Precursor depletion in an infrared ALD cell: the Lambert-W uptake curve

A powder sample in a flow cell can consume precursor faster than the gas stream delivers it. The rise of coverage with time then records the supply as well as the surface reaction. The six problems below derive the uptake curve for this case and apply it to a model cell with pressed zirconia powder dosed with diethylzinc.

Conventions
θ is the fraction of reactive sites that have reacted, and u = 1 − θ is the vacant fraction. One site binds one precursor molecule. The feed is switched on at t = 0 with u = 1. The partial pressure of precursor is p in the cell and p₀ in the feed, both referred to the temperature T and total pressure of the cell. S is the volume of gas that leaves the cell per unit time, V the gas volume, N the number of sites, and k the rate constant per vacant site and unit pressure.

Premises
The gas is well mixed, and every site in the powder sees the same p. The precursor is so dilute in carrier gas that its reaction leaves S unchanged. The reaction is irreversible, all sites are alike, and the by-product does not react.

PROBLEM 1. The pressure over a consuming surface

Write the molecule balance of the cell. Find p as a function of u when storage of precursor in the gas volume is neglected.

Solution
The feed brings S p₀/(kB T) molecules per unit time, and the outflow removes S p/(kB T). The N u vacant sites consume N k p u. The number of precursor molecules in the gas is V p/(kB T), so

(V/(kB T)) dp/dt = S (p₀ − p)/(kB T) − N k p u.

Multiply by kB T/S and define

D = N k kB T/S.

The balance becomes

(V/S) dp/dt = p₀ − p (1 + D u).   (1)

The meaning of D follows from its two parts. N k is the surface consumption per unit pressure at zero coverage, and S/(kB T) is the removal by the gas stream per unit pressure. D is their ratio, a pure number that does not contain p₀.

Setting the left side of (1) to zero gives the quasi-steady pressure

p = p₀/(1 + D u).   (2)

At the start p = p₀/(1 + D). As the sites fill up, p rises towards p₀.

PROBLEM 2. From pressure to time

Combine (2) with irreversible Langmuir uptake and find the time needed to reach a given vacant fraction.

Solution
Each vacant site reacts at the rate k p, so du/dt = −k p u. With (2),

du/dt = −k p₀ u/(1 + D u).   (3)

Separate the variables:

(1/u + D) du = −k p₀ dt.

Integrate from u = 1 at t = 0:

ln u + D (u − 1) = −k p₀ t,

or, in terms of coverage,

k p₀ t = −ln(1 − θ) + D θ.   (4)

The first term is the time law of a surface held at p₀. The second term is the delay caused by depletion, and it is proportional to the coverage.

Equation (3) also gives the slope of the uptake curve, dθ/dt = k p₀ u/(1 + D u). Its initial value is k p₀/(1 + D). While D u is much larger than 1, the slope approaches k p₀/D = S p₀/(N kB T). The rate constant has cancelled: the surface takes up what the feed delivers.

PROBLEM 3. The explicit uptake curve

Solve (4) for u as a function of time. Check the start of the curve and the limit D → 0.

Solution
Put y = D u. Then ln u = ln y − ln D, and (4) reads

ln y + y = ln D + D − k p₀ t.

Exponentiate both sides:

y exp(y) = D exp(D − k p₀ t).

The Lambert function W(z) is defined as the solution y of y exp(y) = z. For y > 0 the left side rises steadily from zero, so a positive z has one positive solution. Therefore

u(t) = W(D exp(D − k p₀ t))/D,   θ(t) = 1 − u(t).   (5)

At t = 0 the argument is D exp(D), whose Lambert value is D, so u = 1 as required.

For D → 0 the argument z = D exp(D − k p₀ t) tends to zero. From W(z) exp(W(z)) = z it follows that W(z)/z → 1. Hence u → exp(−k p₀ t), the exponential Langmuir curve at constant pressure p₀.

PROBLEM 4. Where the precursor goes, and what storage changes

(a) Interpret (4) as a balance of delivered, captured and escaped molecules.
(b) Restore the storage term of (1), with p = 0 at t = 0, and find how far it shifts the time at which a given coverage is reached.

Solution
(a) Define t₁ = N kB T/(S p₀) = D/(k p₀). In this time the feed delivers one molecule per site. Dividing (4) by D gives

t/t₁ = θ + (−ln u)/D.

The left side is the number of molecules delivered per site, and θ is the number captured per site. The last term is the number that escaped. To see this, integrate the outflow per site, S p/(N kB T) = k p/D, over time. Since k p = −d(ln u)/dt, the integral is −ln u/D.

At t = t₁ the balance reads 1 = θ + (−ln u)/D, so the escaped amount per site equals the vacant fraction. Equation (5) gives its value as u = W(D)/D.

(b) Multiply (1) by k and integrate from 0 to t. The integral of k p is −ln u, and the integral of k p u is θ. Thus

k p₀ t = −ln u + D θ + k (V/S) p(t).

Compared with (4), a given coverage is reached later by

Δt = (V/S) p(t)/p₀.   (6)

Here p(t) is the actual pressure at that moment. It cannot exceed p₀, because (1) gives dp/dt ≤ 0 wherever p = p₀. The delay is therefore at most one gas residence time V/S, whatever the value of D. Equation (5) may be used when V/S is short compared with the times to be read from the curve.

PROBLEM 5. Reading D and k from two times

An infrared record yields the times t(1/2) and t(9/10) at which θ reaches 1/2 and 9/10. Find D and k when p₀ is known. What does an exponential fitted to the half-time alone return?

Solution
Equation (4) gives

k p₀ t(1/2) = ln 2 + D/2,
k p₀ t(9/10) = ln 10 + 9D/10.

Their ratio r = t(9/10)/t(1/2) is free of k and p₀:

r = (ln 10 + 9D/10)/(ln 2 + D/2).

Solving for D, and then using the half-time for k,

D = 10 (ln 10 − r ln 2)/(5r − 9),   (7)
k = (ln 2 + D/2)/(p₀ t(1/2)).   (8)

The derivative of r with respect to D has the sign of (9/10) ln 2 − (1/2) ln 10, which is negative. So r falls steadily from ln 10/ln 2 = 3.32 at D → 0 to 9/5 at D → ∞, and each r between these limits belongs to one D.

An exponential with the same half-time has the apparent constant k_app = ln 2/(p₀ t(1/2)). With (8),

k_app/k = ln 2/(ln 2 + D/2).   (9)

Ignoring depletion thus makes the surface reaction look slower than it is.

PROBLEM 6. Zirconia powder dosed with diethylzinc

A model infrared cell holds pressed zirconia powder with D = 50. The reaction is taken to be

OH(surface) + Zn(C₂H₅)₂ → O–Zn–C₂H₅(surface) + C₂H₆.

The hydroxyl absorbance is taken as proportional to the number of vacant sites, so u is the absorbance divided by its initial value, after subtraction of the background left at full coverage.

The assumed parameters are N = 2 × 10¹⁸ sites, T = 420 K, S = 1000 cm³/s, p₀ = 1 Pa and V = 50 cm³.

(a) Find k and t₁, and calculate the uptake curve.
(b) Test the neglect of gas storage.
(c) How well can k be read from this curve if t(9/10) is read 1% too short and t(1/2) correctly?
(d) Repeat (c) after both the number of sites and the feed pressure are divided by 50.

Solution
(a) The definition of D gives k = D S/(N kB T) = 4.31 Pa⁻¹ s⁻¹. This is a value of the model, since it rests on the assumed parameters. The feed delivers one molecule per site in t₁ = 11.6 s.

With k p₀ t = D t/t₁, equation (5) becomes u = W(D exp(D (1 − t/t₁)))/D, and (2) gives the pressure:

t/t₁ = 1/4:  t = 2.90 s,  u = 0.756,  p/p₀ = 0.0258
t/t₁ = 1/2:  t = 5.80 s,  u = 0.513,  p/p₀ = 0.0375
t/t₁ = 3/4:  t = 8.70 s,  u = 0.276,  p/p₀ = 0.0676
t/t₁ = 1:  t = 11.6 s,  u = 0.0572,  p/p₀ = 0.259
t/t₁ = 11/10:  t = 12.8 s,  u = 0.00520,  p/p₀ = 0.794

The coverage first rises almost in a straight line. By (3), the slope at θ = 1/2 is lower than the initial slope by 1.92%, whereas an exponential would have lost half its slope. When one molecule per site has been delivered, 5.72% of the precursor has escaped, equal to the vacant fraction as found in Problem 4.

The calculated coverage climbs almost in a straight line and bends over to saturation near t₁, whereas an exponential with the same half-time rises faster at first and lags behind after θ = 1/2. Both are plotted against time, the uptake curve from (5) with D = 50 and t₁ = 11.6 s held fixed.

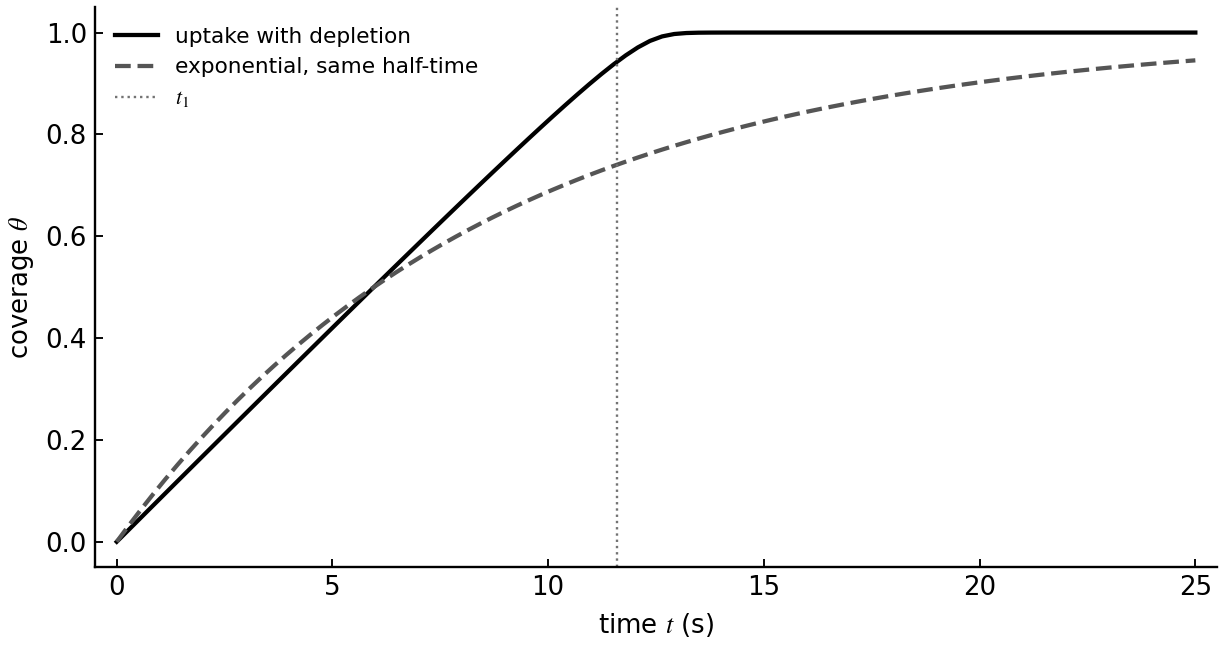

(b) The residence time is V/S = 0.0500 s. Equation (4) gives t(1/2) = 5.96 s and t(9/10) = 11.0 s. By (6), the delay caused by storage is at most V/S at either time. This upper bound is 0.839% of t(1/2) and a smaller percentage of t(9/10).

(c) The correct ratio is r = 1.841. The reading error lowers it to 1.823, and (7) then returns D = 91.8 instead of 50. Equation (8) returns a rate constant 1.81 times the true one. The quotient D/k, however, changes by the factor 1.012. This quotient equals N kB T/S, which contains no surface kinetics. The curve therefore fixes the ratio of sites to gas flow far better than it fixes k.

An exponential fitted to the half-time would do worse still: by (9) it returns 0.0270 of the true rate constant.

(d) D is proportional to N and independent of p₀, so it falls to 1. The half-time becomes 13.8 s, and storage can delay it by at most 0.361%. The same reading error now changes r from 2.684 to 2.657. Equation (7) returns D = 1.07, and (8) a rate constant 1.03 times the true one.

The smaller sample makes the curve sensitive to the surface reaction. Lowering p₀ along with N keeps t₁ unchanged, so the uptake stays slow compared with the residence time. The price is signal: the hydroxyl absorbance is proportional to the number of sites and falls by the factor 50.